# Appendix: Image-force lowering of an Al/n-Si Schottky barrier

## Problem

A planar Al contact lies on n-type Si with a uniform donor density $N_D$ = 10¹⁶ cm⁻³. At $T$ = 300 K a bias sets the magnitude of the field on the Si side of the interface to $\mathcal E$ = 10⁵ V/cm. The relative permittivity of Si is $\varepsilon_r$ = 11.7 (static value, compiled by the Ioffe Institute). The barrier height without the image force is an assumed, bias-independent parameter of the model, $\phi_{B0}$ = 0.70 V.

(a) Find the position $x_m$ of the barrier maximum and the lowering $\Delta\phi$, treating the field near the interface as constant.

(b) Express the lowering through the doping and the band bending $\psi_s$, and evaluate $\psi_s$ and the depletion width $W$.

(c) Find the error caused by the constant field in (a).

(d) Find the factor by which the lowering raises the saturation current, at this bias and with a further 5 V of reverse bias.

## Premises

SI formulas are used, $q>0$ is the elementary charge, and electron energies are measured from the Fermi level of the metal.

1. The metal is a perfect conductor filling $x<0$. The Si is a continuum with one permittivity, $\varepsilon=\varepsilon_r\varepsilon_0$, for both the space charge and the moving electron.
2. The space charge density is $qN_D$ for $0<x<W$ and zero beyond. The neutral Si is nondegenerate, and the applied voltage drops across the depletion layer.
3. The electron is a classical point charge that induces charge on the metal and leaves the space charge unchanged.
4. Electrons cross the barrier by thermionic emission, with a field-independent Richardson constant $A^*$.

## Solution

### Potential energy of the electron

Poisson's equation for the conduction-band edge reads $E_c''=q^2N_D/\varepsilon$. With $E_c(0)=q\phi_{B0}$ and $E_c'(W)=0$ it gives

$$E_c(x)=q\phi_{B0}-q\mathcal E\left(x-\frac{x^2}{2W}\right),\qquad \mathcal E=\frac{qN_DW}{\varepsilon}. \tag{1}$$

An electron at $x$ and an image charge $+q$ at $-x$ together keep the plane $x=0$ an equipotential. The induced charge therefore pulls the electron toward the metal with the force $F_x=-q^2/[4\pi\varepsilon(2x)^2]$. The corresponding energy, taken as zero at infinity, is

$$U_{\rm im}(x)=\int_x^\infty F_x(s)\,ds=-\frac{q^2}{16\pi\varepsilon x}. \tag{2}$$

The total potential energy is $U=E_c+U_{\rm im}$.

### (a) Barrier maximum and lowering

For $x\ll W$ we drop the quadratic term of Eq. (1):

$$U(x)=q\phi_{B0}-q\mathcal Ex-\frac{q^2}{16\pi\varepsilon x}.$$

The slope $U'=-q\mathcal E+q^2/(16\pi\varepsilon x^2)$ vanishes at

$$x_m=\sqrt{\frac{q}{16\pi\varepsilon\mathcal E}}, \tag{3}$$

which is a maximum because $U''=-q^2/(8\pi\varepsilon x^3)<0$. There the field term and the image term each equal $-q\mathcal Ex_m$. Hence $U(x_m)=q(\phi_{B0}-\Delta\phi)$, with

$$\Delta\phi=2\mathcal Ex_m=\sqrt{\frac{q\mathcal E}{4\pi\varepsilon}}. \tag{4}$$

The data give $q/(4\pi\varepsilon)$ = 123.1 mV nm and $\mathcal E$ = 10.0 mV/nm, so

$$x_m=\frac12\sqrt{\frac{123.1\ \mathrm{mV\,nm}}{10.0\ \mathrm{mV/nm}}}=1.75\ \mathrm{nm},$$

$$\Delta\phi=\sqrt{(123.1\ \mathrm{mV\,nm})(10.0\ \mathrm{mV/nm})}=35.1\ \mathrm{mV}.$$

The barrier energy falls by $q\Delta\phi$ = 35.1 meV, independently of $\phi_{B0}$. The model's barrier height becomes $\phi_B=\phi_{B0}-\Delta\phi$ = 0.665 V.

### (b) Dependence on doping and band bending

By Eq. (1) the band bending is

$$\psi_s=\frac{E_c(0)-E_c(W)}{q}=\frac{\mathcal EW}{2}=\frac{\varepsilon\mathcal E^2}{2qN_D}.$$

Inserting $\mathcal E^2=2qN_D\psi_s/\varepsilon$ into the fourth power of Eq. (4) gives

$$\Delta\phi=\left(\frac{q^3N_D\psi_s}{8\pi^2\varepsilon^3}\right)^{1/4}. \tag{5}$$

With $qN_D/\varepsilon$ = 0.01547 mV/nm²,

$$W=\frac{10.0\ \mathrm{mV/nm}}{0.01547\ \mathrm{mV/nm^2}}=647\ \mathrm{nm},$$

$$\psi_s=\tfrac12(10.0\ \mathrm{mV/nm})(647\ \mathrm{nm})=3.23\ \mathrm{V}.$$

Equation (5) then returns 35.1 mV, in agreement with (a).

### (c) Error of the constant field

Put $u=x/x_m$ and $\delta=x_m/W$. With the quadratic term of Eq. (1) restored,

$$U=q\phi_{B0}-q\mathcal Ex_m\,g(u),\qquad g(u)=u+\frac1u-\frac{\delta u^2}{2}.$$

The barrier maximum satisfies $1-u^{-2}=\delta u$. To first order in $\delta$ this gives $u=1+\delta/2$ and $g=2-\delta/2$, so the lowering is multiplied by $1-\delta/4$. Here $\delta$ = 0.00271: the maximum moves outward by 0.14 %, and the lowering decreases by 0.068 %.

### (d) Saturation current

For $q\phi_B\gg k_BT$ the Richardson law gives the saturation current density

$$J_s=A^*T^2e^{-q\phi_B/k_BT}=J_{s0}\,e^{q\Delta\phi/k_BT}, \tag{6}$$

where $J_{s0}$ is its value without the image force. Here $k_BT/q$ = 25.85 mV and $q\phi_B/k_BT$ = 25.7, so the model meets the condition, and

$$\frac{J_s}{J_{s0}}=\exp\left(\frac{35.1\ \mathrm{mV}}{25.85\ \mathrm{mV}}\right)=3.9.$$

A reverse bias $V_R$ places the Fermi level of the neutral Si at $-qV_R$. If the band edge there lies $q\phi_n>0$ above this level, then $\psi_s=\phi_{B0}-\phi_n+V_R$. Since $\psi_s>\phi_{B0}$, the model contact is already reverse biased, and a further 5 V adds the same amount to $\psi_s$. Equations (3), (5) and (6) give:

| Quantity | Initial bias | After the increase |
|---|---|---|
| $\psi_s$ (V) | 3.23 | 8.23 |
| $\mathcal E$ (mV/nm) | 10.0 | 16.0 |
| $x_m$ (nm) | 1.75 | 1.39 |
| $\Delta\phi$ (mV) | 35.1 | 44.3 |
| $J_s/J_{s0}$ | 3.9 | 5.6 |

The added bias moves the maximum toward the metal, lowers the barrier by a further 9.2 mV and multiplies the saturation current by 1.43. By Eqs. (5) and (6), $\ln(J_s/J_{s0})$ grows as $\psi_s^{1/4}$, so $J_s$ keeps rising with reverse bias although $\phi_{B0}$ is fixed.

The rounded top of the barrier drops from 0.665 eV to 0.656 eV and moves from 1.75 nm to 1.39 nm as the bias is increased. The figure shows $U(x)$ in the constant-field approximation for $\mathcal E$ = 10.0 and 16.0 mV/nm, together with the band edge $E_c(x)$ without the image force. Both straight lines extrapolate to the same $q\phi_{B0}$ = 0.70 eV at $x=0$, so the barrier height depends on bias only through the image term.

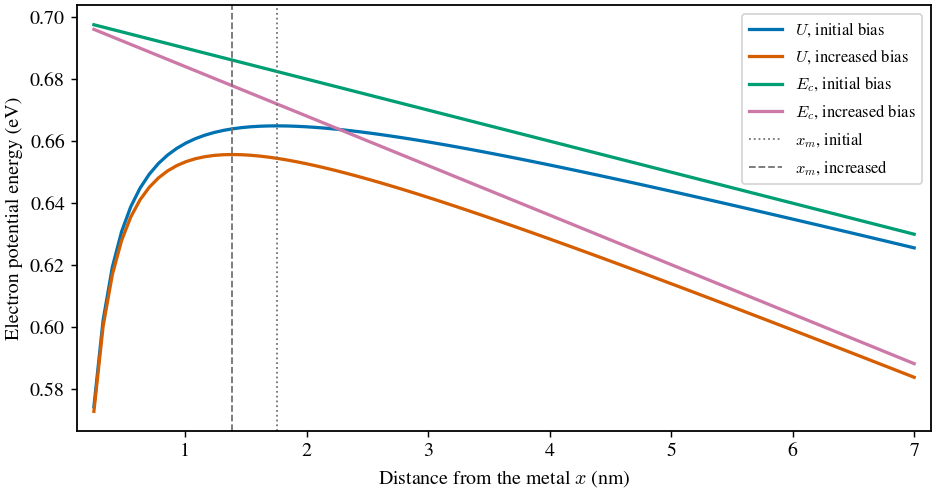

